A wrong attempt: staggering the exchange mesh of rutile along c alone

Steps A1 to A4 below reach a wrong answer. In them I shift the k′ mesh of a tetragonal crystal along c alone and conclude that the 1/Nk error of the exchange energy cancels. The premises hold for both the attempt and its repair.

Premises

I take an insulator with lattice constants a, a, c and a fourfold axis along z, and write e² for the squared electron charge divided by 4πε₀. The exchange energy per electron is

E = −(e²/2) ∫ d³q/(2π)³ 4π s(q)/q².   (1)

Here q = k′ − k + G runs over all reciprocal space. The function s(q) is the squared modulus of the pair density of two occupied Bloch states of equal spin, summed over band pairs, averaged over k and divided by the number of electrons per cell. I treat the k average as converged and take s to be smooth and rapidly decaying. Orthonormality gives s(0) = 1, interchanging the two states makes s even, and the fourfold axis fixes the form of the quadratic term:

s(q) = 1 − M⊥(qx² + qy²) − M∥qz² + O(q⁴).

With ΔM = M∥ − M⊥ and M₀ = (2M⊥ + M∥)/3, the integrand near q = 0 is

4πs/q² = 4π/q² − 4πM₀ + 4πΔM(1/3 − qz²/q²) + terms of degree 2, 4, …   (2)

An N⊥×N⊥×N∥ mesh of Nk points defines a supercell with edges L⊥ = N⊥a and L∥ = N∥c, volume V = Nk a²c and mean edge L = V^(1/3). I shift k′ against k by τ, measured in mesh steps, with each component 0 or ½ and at least one nonzero. The samples are

q = 2π((n₁ + τ₁)/L⊥, (n₂ + τ₂)/L⊥, (n₃ + τ₃)/L∥),   (3)

with integer n₁, n₂, n₃, so q = 0 is not among them. The mesh energy E_mesh follows from (1) on replacing ∫ d³q/(2π)³ by (1/V) Σ_q.

For a function f with transform F(R) = ∫ d³q/(2π)³ f(q) exp(iq·R), Poisson's summation formula gives the quadrature error

(1/V) Σ_q f(q) − F(0) = Σ_(R≠0) w(R) F(R),   (4)

where R = (m₁L⊥, m₂L⊥, m₃L∥) with integer m, and w = cos(2πτ·m) = ±1. Each term of (2) carries a factor exp(−ηq²), with η → 0 at the end, and the alternating sums are cut off smoothly at large R.

In d dimensions, a term homogeneous of degree γ > −d has a transform homogeneous of degree −(d + γ) at R ≠ 0. At fixed mesh shape its error is therefore of order L^(−(d+γ)), that is Nk^(−(d+γ)/d). For d = 3 the degrees −2, 0 and 2 give Nk^(−1/3), 1/Nk and Nk^(−5/3).

The attempt (wrong)

A1. I ask for equal mesh steps on all axes, L⊥ = L∥ = L, and take this condition as met. I choose τ = (0, 0, ½), which avoids q = 0 and respects the fourfold axis.

A2. The term 4π/q² has the transform 1/R, so its error is Σ_(R≠0) w/R ≡ −α/L. By (4),

α/L = lim_(η→0) [1/√(πη) − (4π/V) Σ_q exp(−ηq²)/q²].   (5)

For my shift α = 0.774386. I subtract this contribution and define the remaining error as

δE = E_mesh − e²α/(2L) − E.

A3. The transform of the constant −4πM₀ vanishes at R ≠ 0, so this term leaves no error.

A4. The mesh is cubic, so the sums of qx²/q², qy²/q² and qz²/q² over it are equal. The three add up to 1 at each point. Hence 1/3 − qz²/q² sums to zero, as does its integral.

Wrong answer: δE = O(Nk^(−5/3)) for any ΔM, so V δE falls to zero at least as fast as 1/L².

The symptom

I test this on the model s(q) = exp[−M⊥(qx² + qy²) − M∥qz²], with assumed parameters M⊥ = 0.5 Å² and M∥ = 0.6 Å². All energies below belong to this model. Integrating (1) first over the length of q and then over its direction gives

E = −e² arsinh(√(ΔM/M⊥)) / (2√(πΔM)) = −5.569 eV.

Direct summation over the points (3), for cubic supercells and two shifts, each with its own α, gives these values of V δE in eV Å³:

L (Å) | τ = (0, 0, ½) | τ = (½, ½, ½)
8 | 6.966 | 0.0485
12 | 6.971 | 0.0215
16 | 6.972 | 0.0121

A 1/L² law divides V δE by 4 when L doubles. With my shift it stays on a plateau. Writing δE ∝ Nk^(−p) and using the first and last rows, I find p = 1.00 for my shift and p = 1.67 for the diagonal one. The exponent 1 points to a term of degree 0.

The faulty line

The fault is in A4. Equal steps make the unshifted lattice cubic, but the sum runs over the shifted points (3). Interchanging x and z turns τ = (0, 0, ½) into (½, 0, 0), which is a different set of points, so nothing makes the three sums equal. The two samples nearest the origin are (0, 0, ±π/L), and both have qz²/q² = 1 where A4 needs an average of 1/3.

A4 requires invariance under permutations of the axes, hence three equal components of τ. Among my allowed shifts that leaves (½, ½, ½).

The mended derivation

I keep A2 and A3, allow any ratio L∥/L⊥, and retain the anisotropic term. The transform of 4πqz²/q² is −∂²(1/R)/∂z². At R ≠ 0 the transform of 4π(1/3 − qz²/q²) is therefore (3z² − R²)/R⁵, and at R = 0 it vanishes by angular averaging. By (4), this term of (2) has the error ΔM D/V, with

D = lim_(η→0) 4π Σ_q (1/3 − qz²/q²) exp(−ηq²) = V Σ_(R≠0) w (3z² − R²)/R⁵.   (6)

The pure number D depends on τ and L∥/L⊥. Restoring the prefactor of (1),

δE = −e² ΔM D / (2 Nk a²c) + O(Nk^(−5/3)).   (7)

For a cubic supercell with τ = (0, 0, ½), equation (6) gives D = −9.687. Then (7) predicts V δE → 6.975 eV Å³, which is the plateau in the table.

For a cubic supercell with τ = (½, ½, ½), the argument of A4 is valid and D = 0. The signs are w = (−1)^(m₁+m₂+m₃), the correction constant is α = 1.747565, and the remaining error is of order Nk^(−5/3).

The 1/Nk term is the product of a crystal factor ΔM and a mesh factor D. Cubic crystal symmetry forces ΔM = 0, so either shift gives O(Nk^(−5/3)), and a test on a cubic crystal would have hidden my slip. An unshifted mesh that omits q = 0 keeps a 1/Nk error even there, because it loses the constant −4πM₀ at one point of weight 1/V. When ΔM ≠ 0, the cancellation has to come from D.

The size of the error in rutile

I use the compiled lattice constants a = 4.59308 Å and c = 2.95889 Å (Burdett 1987). A 4×4×6 mesh has L∥/L⊥ = 0.9663, and a 4×4×4 mesh has L∥/L⊥ = 0.6442. The constants α and D follow from this geometry and the shift. The energies, in meV per electron, also rest on the model's ΔM = 0.1 Å².

Mesh | τ | α | D | first term of (7) | δE by direct sum
4×4×6 | (0, 0, ½) | 0.8740 | −9.52 | 1.14 | 1.14
4×4×6 | (½, ½, ½) | 1.7486 | −0.419 | 0.0503 | 0.0520
4×4×4 | (½, ½, ½) | 1.9388 | −7.27 | 1.31 | 1.32

On the 4×4×6 mesh, the shift along c makes the 1/Nk term 23 times as large as the diagonal shift does. This factor is a ratio of two values of D and is independent of the assumed ΔM.

With the diagonal shift the term still survives in rutile, because 3c ≠ 2a leaves the supercell slightly tetragonal and D nonzero. Refining the mesh in the proportion 2:2:3 leaves D unchanged, so for ΔM ≠ 0 the asymptotic order remains 1/Nk. On the 4×4×4 mesh the unequal steps break the cubic symmetry further, and |D| is more than ten times its value on the 4×4×6 mesh with the same shift. For any of the three choices, subtracting the first term of (7) leaves an error of order Nk^(−5/3).

The ratio L∥/L⊥ alone fixes D for a given shift, and I plot (6) against it for both shifts, with the three direct sums for rutile entered as −2V δE/(e²ΔM). With the diagonal shift D passes through zero at the cubic supercell, which the 4×4×6 mesh at L∥/L⊥ = 0.9663 narrowly misses. With the shift along c alone D stays negative and far from zero over the whole range shown, so none of these mesh shapes would have rescued my attempt.

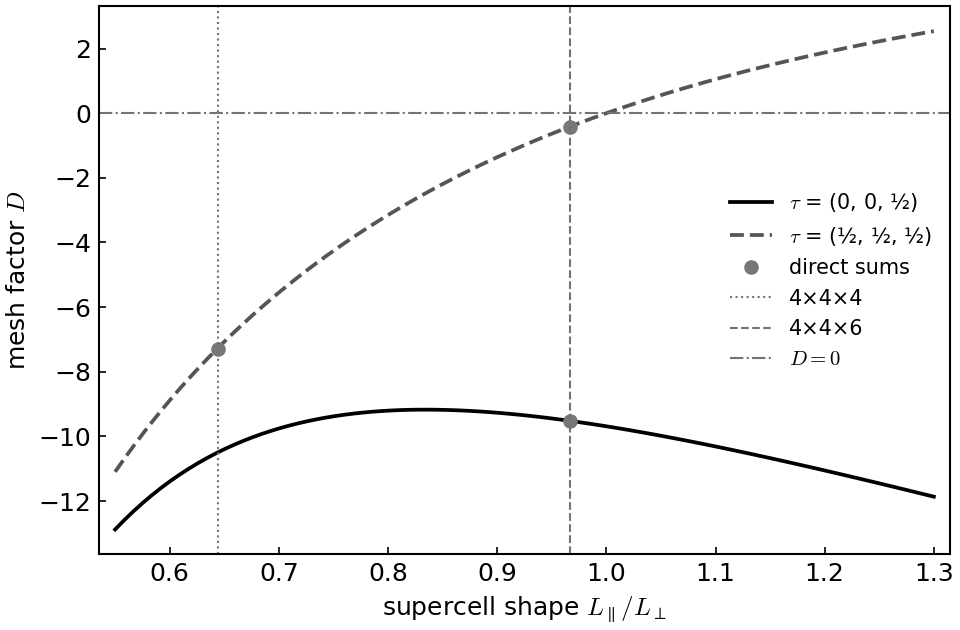

